# An s electron on its way out of the core

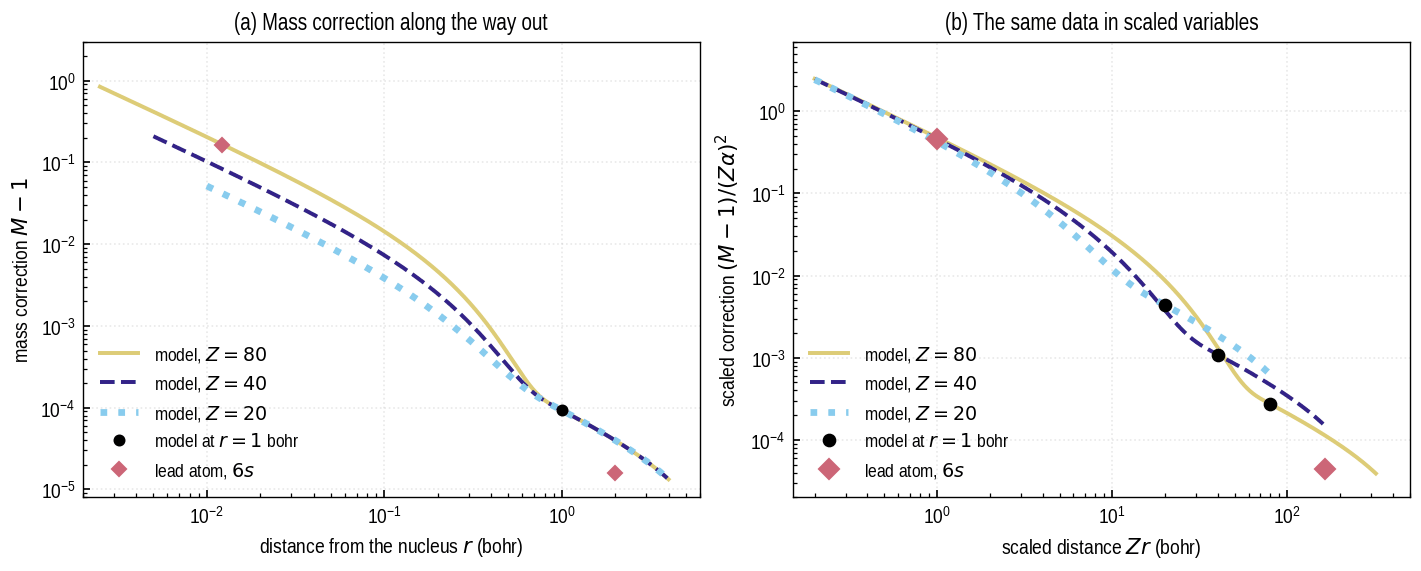

**Examiner:** These are model atoms: an s electron at a prescribed energy $\varepsilon=-0.5$ hartree, in a potential energy $V(r)$ that tends to $-Z/r$ at the nucleus. The radial Dirac equation contains the mass factor $M=1+\tfrac{\alpha^2}{2}(\varepsilon-V)$, with $\alpha^2=5.3\times10^{-5}$. Start the electron 0.01 bohr from the nucleus. How does its mass correction depend on $Z$?

**Student:** As $Z^2$. From $Z=20$ to $Z=80$ it grows sixteenfold.

**Examiner:** Check that in panel (a), where the dotted curve begins.

**Student:** The yellow curve is higher there by much less than a decade. The ratio is that of the charges themselves. Of course: at fixed $r$, $-V\approx Z/r$ is linear in $Z$.

**Examiner:** Where does your square come from, then?

**Student:** From moving the electron inward as $Z$ grows. At $r=1/Z$ the potential is about $-Z^2$. Panel (b) compares equal $Zr$, and on its left side the three curves, divided by $(Z\alpha)^2$, coincide.

**Examiner:** Let the electron travel to 1 bohr. Panel (a) has one black point, panel (b) three. Why?

**Student:** The correction there is the same for every $Z$. Panel (b) still divides it by $Z^2$ and places it at $Zr=Z$, so the points fall on a line of slope $-2$. The nuclear scaling has become the wrong one.

**Examiner:** What charge does the electron feel there?

**Student:** I take the height of the black point in (a) and multiply by $2/\alpha^2$. That gives $\varepsilon-V\approx3.5$ hartree, so $V\approx-4$ hartree. At 1 bohr, that means a net charge of 4.

**Examiner:** Has the electron forgotten its nucleus?

**Student:** Its equation has, from here outward. Its wave hasn't. Integrated from the nucleus, it arrives at 1 bohr with a phase that relativity has shifted by 0.019 rad for $Z=20$ and 0.39 rad for $Z=80$. The core's relativity leaves with the slope of the wave.